THE JOHNSON LIMIT: TRANSIT FREQUENCY TIMES BREAKDOWN VOLTAGE IN A BIPOLAR TRANSISTOR

The depleted collector of a bipolar transistor has to hold the collector voltage, and the signal electrons have to cross it. The largest voltage the layer can hold and the time needed to cross it are both proportional to its width. The width therefore cancels from the upper bound on the product of the transit frequency fT and the breakdown voltage BV. Under the premises of Section 1 the bound, called the Johnson limit, is

fT·BV ≤ Ecrit·v/π,

where Ecrit is the breakdown field and v is the electron drift velocity. The derivation first bounds the voltage, then finds the delay that the collector adds to the signal, converts that delay into fT, and multiplies the two results.

1. CONVENTIONS AND PREMISES

The transistor is a one-dimensional npn device of area A, with either a homojunction or a heterojunction emitter. The coordinate x runs from the base edge of the collector layer, x = 0, to the subcollector edge, x = W. Electrons move toward increasing x. The electric field E and the conventional electron current density J are both counted positive in the opposite direction, from subcollector to base, so that both are positive in normal operation. The elementary charge is q, the electron density is n, Boltzmann's constant is k and the temperature is T.

The currents IB and IC flow into the base and collector terminals, and IE flows out of the emitter terminal, so IE = IB + IC. Small-signal amplitudes are written i for currents and u for voltages. They vary in time as exp(jωt), with j² = −1 and ω = 2πf.

P1. Geometry. The collector layer has a uniform, frequency-independent permittivity ε and a uniform donor density N ≥ 0, and it contains no other fixed charge. The base and the subcollector act as conducting plates at x = 0 and x = W. The junction has a built-in voltage Vbi ≥ 0.

P2. Full depletion. The layer is depleted over its whole width W, both at the bias where fT is evaluated and at breakdown. Its mobile charge consists of the electrons in transit. Below breakdown no carriers are generated or lost in it.

P3. Saturated drift. Electrons cross the layer by drift at a constant velocity v, independent of field, position and current.

P4. Breakdown. The junction breaks down when the largest field in the layer reaches Ecrit, a constant independent of W and N. BV is the collector-base voltage, taken to be positive, at which this happens with the emitter open, so that no electron current crosses the layer.

P5. Emitter and base. The electron current entering the collector layer at x = 0 follows the base-emitter voltage without lag, as In = IS·exp(qVBE/kT), where IS is a constant and T is fixed. The base stores an electron charge τB·In, with τB ≥ 0, and the emitter junction has a capacitance CE. There is no recombination, no hole injection into the emitter and no series resistance.

P6. Definition of fT. The current gain h21 = iC/iB is taken with the collector shorted to the emitter for the signal, uCE = 0. Section 6 shows that |h21| falls as 1/f at low frequency. The transit frequency is the frequency at which this 1/f line, extended upward, reaches unity:

fT = limit of f·|h21| as f → 0.   (1)

Three relations govern the layer. With the sign convention above, Gauss's law reads

ε·∂E/∂x = q(n − N).   (2)

Conservation of electrons reads

q·∂n/∂t + ∂J/∂x = 0, with J = qnv.   (3)

The potential drop across the layer is the applied collector-base voltage plus the built-in voltage:

VCB + Vbi = ∫₀ᵂ E dx.   (4)

2. THE VOLTAGE THE COLLECTOR CAN HOLD

Equation (4) says that the potential drop is the area under the field profile. At the onset of breakdown, P4 gives E(x) ≤ Ecrit at every point, so this area cannot exceed that of a rectangle of height Ecrit and width W:

BV + Vbi ≤ Ecrit·W.   (5)

Equality holds when the field is uniform and equal to Ecrit across the layer. Since Vbi ≥ 0, it also follows that BV ≤ Ecrit·W.

To see how far a doped layer falls short of the rectangle, take a steady current density J. By (3) the electron density is then n = J/(qv), the same at all x. The right side of (2) is constant, and the field is a straight line of slope −(qN − J/v)/ε. The mean of a straight line is its value at the midpoint, and (4) fixes that mean at (VCB + Vbi)/W. Hence

E(x) = (VCB + Vbi)/W + (qN − J/v)·(W/2 − x)/ε.   (6)

With the emitter open, J = 0 and the field is largest at x = 0. Setting E(0) = Ecrit and solving for the voltage gives

BV = Ecrit·W − qNW²/(2ε) − Vbi.   (7)

Define the doping parameter η = qNW/(ε·Ecrit). It is the fraction of Ecrit by which the field drops across the layer, so at breakdown E(W) = Ecrit·(1 − η). Full depletion requires that the field not change sign inside the layer, which restricts η to 0 ≤ η ≤ 1. The profile is a rectangle for η = 0, a triangle for η = 1 and a trapezoid in between. Dividing (7) by Ecrit·W defines the voltage factor

FV = BV/(Ecrit·W) = 1 − η/2 − Vbi/(Ecrit·W),   (8)

which cannot exceed 1.

Equation (6) also gives a check of P2 at the operating point. For 0 ≤ J ≤ qNv the field is smallest at x = W, and a larger current raises it there, because the electrons cancel part of the donor charge. A sufficient condition for full depletion over this range of currents is therefore the one for zero current,

VCB + Vbi ≥ qNW²/(2ε).   (9)

3. THE CURRENT AT THE COLLECTOR TERMINAL

When the current varies in time, the electron current density differs from plane to plane, and the terminal current has to be found from the sum of conduction and displacement currents,

Jtot = J + ε·∂E/∂t.   (10)

Differentiate this with respect to x. By (3), the first term gives −q·∂n/∂t. By (2), with N independent of time, the second gives +q·∂n/∂t. The two cancel, so Jtot has the same value at every plane of the layer. The subcollector is a conductor by P1, and it carries this total current on to the terminal: IC = A·Jtot.

A quantity that does not depend on x equals its own average over x. Average (10) across the layer, and use (4) for the integral of the field. Since W and Vbi are constant,

IC(t) = (A/W)·∫₀ᵂ J(x, t) dx + CC·dVCB/dt, with CC = εA/W.   (11)

The second term is the charging current of the collector capacitance CC. The first term is the electron current averaged over the width of the layer. An electron thus contributes to the terminal current during its entire flight, beginning at the moment it leaves the base.

4. THE COLLECTOR DELAY

With v constant, substituting n = J/(qv) into (3) gives

∂J/∂t + v·∂J/∂x = 0.

Any function of t − x/v solves this equation, and the function is fixed by the current injected at x = 0:

A·J(x, t) = In(t − x/v).   (12)

The injected waveform travels through the layer unchanged in shape and reaches the subcollector after the transit time

τtr = W/v.

Insert (12) into (11) and change the variable of integration to the time of flight s = x/v:

IC(t) = (1/τtr)·∫ In(t − s) ds + CC·dVCB/dt,   (13)

where s runs from 0 to τtr. At fixed VCB the collector current is the running average of the injected current over the preceding interval τtr. All delays between zero and τtr enter with equal weight, so the mean delay is τtr/2.

For a sinusoidal signal, In(t − s) carries the extra factor exp(−jωs). Write θ = ωτtr for the transit angle and iN for the amplitude of In. Equation (13) becomes

iC = B·iN + jωCC·uCB,   (14)

where the transport factor B is the average of exp(−jωs) over the transit time:

B = [1 − exp(−jθ)]/(jθ).

Taking exp(−jθ/2) out of the bracket leaves exp(jθ/2) − exp(−jθ/2) = 2j·sin(θ/2), so

B = exp(−jθ/2)·sin(θ/2)/(θ/2).   (15)

For 0 < θ < 2π the factor sin(θ/2)/(θ/2) is real and positive, and the phase lag of B is θ/2 = ω·τtr/2. This is the phase lag of a time delay

τC = τtr/2 = W/(2v),   (16)

called the collector delay. Expanding (15) for small θ gives the form needed for fT:

B = 1 − jωτC + terms of order ω².   (17)

5. THE SAME DELAY FROM STORED CHARGE

The factor 1/2 in (16) can be obtained a second time by asking how much charge the base terminal must supply when the current is raised. Place a thin sheet of electrons of charge −Q at position x, and hold VCB fixed. Let the field change by ΔE₁ on the base side of the sheet and by ΔE₂ on the subcollector side. Gauss's law (2) fixes the jump at the sheet, and (4) requires that the area under the field stay the same:

ΔE₂ − ΔE₁ = Q/(εA),

ΔE₁·x + ΔE₂·(W − x) = 0.

The solution is ΔE₁ = −(Q/εA)·(1 − x/W) and ΔE₂ = (Q/εA)·(x/W), where Q/εA stands for Q/(εA). The plate on the base side carries the charge −εA·E(0), and the plate on the subcollector side carries +εA·E(W). The sheet therefore induces the positive charges

Q·(1 − x/W) on the base, and Q·x/W on the subcollector.   (18)

A steady current In places an electron charge of magnitude In·dx/v in each slice dx. The total in the layer is In·W/v = In·τtr. The part of it that is balanced by charge on the base is

QB = ∫₀ᵂ (1 − x/W)·(In/v) dx = In·W/(2v) = In·τC.   (19)

Half of the charge in transit is balanced through the base terminal and half through the collector terminal. The base current has to supply the first half, and the delay dQB/dIn agrees with (16).

The result extends to a velocity that varies with position. Replace P3 for this paragraph by a fixed profile v(x), with 0 < v(x) ≤ vmax, which the signal does not alter. The time of flight s(x) from the base to the plane x is the integral of 1/v(x) up to that plane, and (12) becomes A·J(x, t) = In(t − s(x)). By (11) the mean delay is the average of s(x) over the layer. Integrating by parts, with s(0) = 0 and ds/dx = 1/v(x), gives

τC = (1/W)·∫₀ᵂ s(x) dx = ∫₀ᵂ (1 − x/W)·dx/v(x) ≥ W/(2vmax).   (20)

The inequality follows because the weight 1 − x/W is nowhere negative and 1/v(x) ≥ 1/vmax. The weight is the same as in (18), so a slow region next to the base adds more delay than an equally thick and equally slow region next to the subcollector. Expansion (17) still holds with this τC.

6. FROM THE DELAY TO fT

Return to constant v. Differentiating the exponential law of P5 gives the transconductance and the injected signal current:

gm = dIn/dVBE = qIn/(kT), iN = gm·uBE.

The emitter current supplies the injected current, the change of the charge stored in the base and the charging of the emitter junction. For the signal this means

iE = [gm + jω(τB·gm + CE)]·uBE.   (21)

The short circuit of P6, uCE = 0, implies uCB = −uBE. Equation (14) then gives

iC = (B·gm − jωCC)·uBE.   (22)

The base current is the difference iB = iE − iC:

iB = [gm·(1 − B) + jω(τB·gm + CE + CC)]·uBE.   (23)

Collect the base storage time and the two capacitive charging times into one quantity,

τ0 = τB + (CE + CC)/gm.   (24)

None of its terms is negative, so τ0 ≥ 0. Divide (22) by (23) and cancel gm·uBE:

h21 = (B − jωCC/gm)/(1 − B + jωτ0).   (25)

As ω → 0 the numerator tends to 1. By (17), the denominator is jω(τC + τ0) plus terms of order ω². The gain at low frequency is therefore

h21 → 1/[jω(τC + τ0)],

which has the 1/f magnitude announced in P6. Definition (1) yields

fT = 1/[2π(τC + τ0)].   (26)

The delays add, and fT is largest when the collector delay is the one that remains. Dropping τ0 and inserting (16),

fT ≤ 1/(2πτC) = v/(πW).   (27)

The extrapolated frequency fT can be compared with the frequency at which |h21| itself passes through 1. In the limit τ0 → 0, the term CC/gm vanishes as well, since it is part of τ0, and (25) reduces to h21 = B/(1 − B). Unit gain means |B|² = |1 − B|². Because |1 − B|² = 1 − 2·Re B + |B|², this is the condition Re B = 1/2. From (15), Re B = sin θ/θ, so the crossing satisfies

sin θ/θ = 1/2.   (28)

The left side falls steadily from 1 to below 1/2 as θ goes from 0 to 2, and for θ > 2 it is at most 1/θ, which is less than 1/2. There is thus a single positive root, θ₁ = 1.895. The crossing frequency is θ₁/(2πτtr) = (θ₁/2)·v/(πW), or 0.948 times the right side of (27). In this limit the crossing frequency obeys the bound (27) too.

7. THE JOHNSON LIMIT

Section 2 gave BV ≤ Ecrit·W, and (27) gives fT ≤ v/(πW). By P2 the width is the same in both statements. All the quantities are positive, so the inequalities may be multiplied, and W cancels:

fT·BV ≤ Ecrit·v/π.   (29)

This is the Johnson limit, valid under P1 to P6. The right side contains neither the width, nor the doping, nor the area, nor the current. With a fixed velocity profile in place of P3, equations (5) and (20) give the same bound with vmax in place of v. Any voltage rating that does not exceed BV satisfies (29) as well.

The distance of a given device from the limit follows from (8) and (26). Define the delay factor

Fτ = τC/(τC + τ0),

which is the collector's share of the total delay and cannot exceed 1. Then fT = Fτ·v/(πW) and BV = FV·Ecrit·W, so

fT·BV = (Ecrit·v/π)·FV·Fτ.   (30)

The product approaches the limit when both factors approach 1. This requires a uniform field at breakdown (η → 0), a built-in voltage that is small against Ecrit·W, and a delay τ0 that is small against τC. In that limit, doubling W doubles BV and halves fT, and the choice of W selects a point on the hyperbola fT·BV = Ecrit·v/π.

For a required breakdown voltage, the same steps give a design bound that keeps the other delays. The width must satisfy W ≥ BV/Ecrit, so the collector delay is at least BV/(2·Ecrit·v). Inserting this in (26),

fT ≤ 1/[2πτ0 + π·BV/(Ecrit·v)].   (31)

This reduces to (29) for τ0 = 0. For τ0 > 0 it shows that lowering the breakdown voltage cannot raise fT above 1/(2πτ0).

8. THE FORM WITH THE FULL TRANSIT TIME

Suppose the collector is charged with the whole transit time W/v. This amounts to taking the electron current that arrives at x = W as the terminal current, leaving out the displacement current at that plane. By (12), the transport factor is then exp(−jωτtr) = 1 − jωτtr + terms of order ω². The steps of Section 6 go through with τtr in place of τC and give fT ≤ v/(2πW). Multiplying by BV ≤ Ecrit·W gives

fT·BV ≤ Ecrit·v/(2π) (full transit time counted).   (32)

The right side is half that of (29). Under P1 to P6 the terminal current is given by (11), so the bound that follows from these premises is (29). A numerical value of the Johnson limit has to be accompanied by the delay it counts, W/(2v) or W/v. The ratio of the limits of two collector materials is the ratio of their products Ecrit·v in either form.

A factor 1/2 can also come from the field profile. A triangular field, η = 1, with Vbi = 0 and τ0 = 0, has FV = 1/2 and Fτ = 1, and (30) then gives Ecrit·v/(2π). This equals the right side of (32), although the delay counted is W/(2v) and the loss lies in the voltage.

9. NUMERICAL ILLUSTRATION: A GaN COLLECTOR

Take a GaN collector with the given breakdown field Ecrit = 3 × 10⁶ V/cm, at T = 300 K. The field lies along the c axis, for which the compiled static dielectric constant is 10.4 (Ioffe Institute); ε is this number times the vacuum permittivity. The remaining inputs are assumed parameters of a model transistor, and the results below belong to that model:

• drift velocity v = 2.5 × 10⁷ cm/s
• collector width W = 1 µm
• donor density N = 2 × 10¹⁶ cm⁻³
• built-in voltage Vbi = 3 V
• base storage time τB = 0.5 ps
• emitter capacitance per area CE/A = 500 nF/cm²
• operating point J = 2 × 10⁴ A/cm² and VCB = 40 V

The limit. Equation (29) gives

Ecrit·v/π = 23.9 THz·V,

and the full-transit-time form (32) gives 11.9 THz·V. For the chosen width, the transit time is τtr = 4.0 ps and the collector delay is τC = 2.0 ps. With a uniform field and no other delay, the layer would hold Ecrit·W = 300 V and reach v/(πW) = 79.6 GHz.

The voltage. The doping parameter is η = 0.116, inside the range allowed in Section 2. The donor charge lowers the breakdown voltage by qNW²/(2ε) = 17.4 V. Subtracting this and the built-in voltage as in (7) leaves BV = 280 V, so FV = 0.932.

The operating point. The current density is below qNv = 8.01 × 10⁴ A/cm², and VCB + Vbi = 43 V exceeds the 17.4 V required by (9). The layer is therefore fully depleted, as P2 demands. By (6) the field runs from 561 kV/cm at the base to 299 kV/cm at the subcollector, below Ecrit throughout.

The frequency. The transconductance per area is gm/A = qJ/(kT) = 7.74 × 10⁵ S/cm², and the collector capacitance per area is ε/W = 9.21 nF/cm². The charging time (CE + CC)/gm is 0.658 ps, and (24) gives τ0 = 1.16 ps. The total delay is τC + τ0 = 3.16 ps, so Fτ = 0.633, and (26) gives fT = 50.4 GHz. As a check, the full expression (25) at f = 1 GHz gives |h21| = 50.4, and f·|h21| reproduces this fT.

The product. The model transistor has

fT·BV = 14.1 THz·V,

which is the fraction FV·Fτ = 0.590 of the limit. Since Fτ is smaller than FV, the delay τ0 costs more than the doping and the built-in voltage together. The product lies above the full-transit-time value of 11.9 THz·V, so that value is not an upper bound under P1 to P6, and it lies below the Johnson limit Ecrit·v/π = 23.9 THz·V.

At which breakdown voltages can a transistor with this τ0 come close to the Johnson limit? The plot shows fT against BV from (29), (31) and (32), with Ecrit and v as above and τ0 held at 1.16 ps, and the model transistor lies just below the design bound (31). That bound levels off toward 1/(2πτ0) = 137 GHz at low voltage, crosses the full-transit-time line at BV = 2·Ecrit·v·τ0 = 174 V, and approaches the Johnson limit only well above this voltage, where the collector delay dominates.

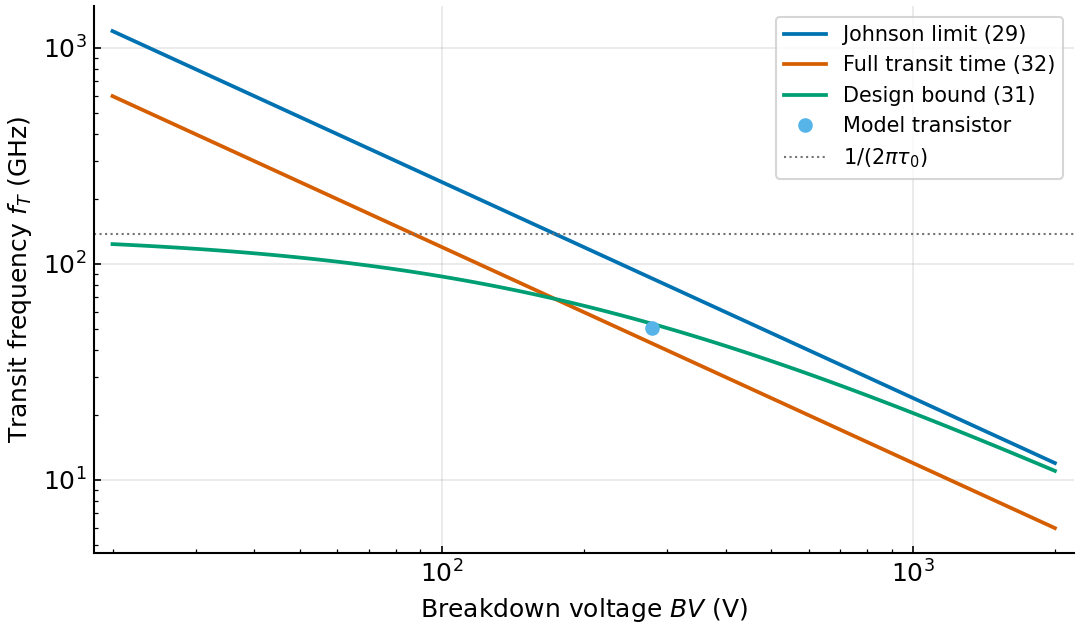

